**Can I get germanium's sublimation enthalpy from heat and atom fluxes if I don't know the source distance?**

I have a solid Ge sublimation source facing two small sensors that share one position and orientation. One gives the incident radiant flux q, the other the arriving atom flux J. Contributions from the walls, and the heat carried by the atoms, are already subtracted. I moved the sensors between runs and didn't record the distances. The readings were made up for an exercise and rounded as data are:

Run 1: T₁ = 1120 K, q₁ = 1070 W/m², J₁ = 1.46 × 10¹⁵ m⁻² s⁻¹
Run 2: T₂ = 1180 K, q₂ = 660 W/m², J₂ = 5.37 × 10¹⁵ m⁻² s⁻¹

Independent standard errors are 2% in each q, 3% in each J and 2 K in each T. What can I infer, and how accurately?

**Answer**

You can infer the enthalpy h per atom and one combination of pressure and surface coefficients. The distances cancel.

Take a source with uniform temperature T, total emissivity ε and evaporation coefficient α. Let it emit heat and atoms diffusely from the same surface, with no collisions or absorption on the way. Per unit source area it emits

heat: εσT⁴
atoms: αP/√(2πmkT)

Here σ is the Stefan–Boltzmann constant, P the equilibrium pressure of an ideal vapour of single Ge atoms, and m = 72.63 amu. A source element dA at distance s, with emission angle θ and arrival angle θ′, delivers the fraction cosθ cosθ′ dA/(πs²) of either emission to unit receiver area. Both fluxes therefore contain the same integral F over the source, and it drops out of the energy per arriving atom:

r = q/J = εσT⁴ √(2πmkT)/(αP)

Your readings give r₁ = 4570 keV and r₂ = 767 keV.

**Inferring the parameters**

Let h, ε and α be constant between the runs, so that P ∝ exp(−h/kT). Then r ∝ T^(9/2) exp(h/kT). With D = 1/T₁ − 1/T₂,

h = (k/D) [ln(r₁/r₂) + (9/2) ln(T₂/T₁)] = 3.83 eV

Run 2 then gives

Π = αP/ε = σT₂⁴ √(2πmkT₂)/r₂ = 99.4 µPa

The factors in Π can't be separated: doubling ε and α while halving F leaves every reading unchanged.

**Carrying the errors through**

Write nᵢ = h/(kTᵢ) − 9/2. Differentiating the two results gives, to first order,

(D/k) dh = dr₁/r₁ − dr₂/r₂ + n₁ dT₁/T₁ − n₂ dT₂/T₂
dΠ/Π = (9/2) dT₂/T₂ − dr₂/r₂

Each r has relative error u_r = √(u_q² + u_J²) = 3.6%, where u_q and u_J are the relative errors of q and J. For independent errors,

u(h) = (k/D) √[2u_r² + (n₁u_T/T₁)² + (n₂u_T/T₂)²]
u(Π)/Π = √[u_r² + (9u_T/(2T₂))²]

So:

h = 3.83 ± 0.19 eV
Π = 99.4 ± 3.7 µPa at run 2's temperature

The temperature errors contribute more to u(h) than the flux errors do. A calibration factor in q alone or in J alone, common to both runs, cancels from r₁/r₂ and hence from h, but not from Π.

How much would a wider temperature gap between the runs sharpen h? The plot shows u(h) and its two contributions as T₁ is lowered, with T₂ = 1180 K, h = 3.83 eV and the standard errors of your readings held fixed. Doubling your gap of 60 K would roughly halve u(h), while the temperature errors remain the larger contribution throughout.

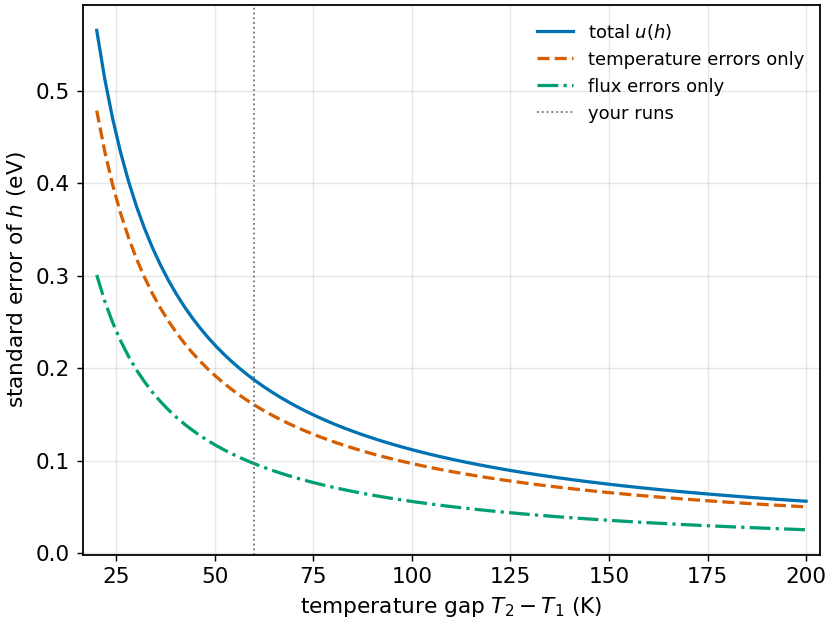

**What this says about heating**

The logarithmic slope is d ln r/d ln T = 9/2 − h/(kT), so r falls with T while h/(kT) > 9/2. At 1180 K your data give h/(kT) = 37.7. The radiant energy per arriving atom therefore falls there by 2.8% per kelvin, even though the source radiates more heat.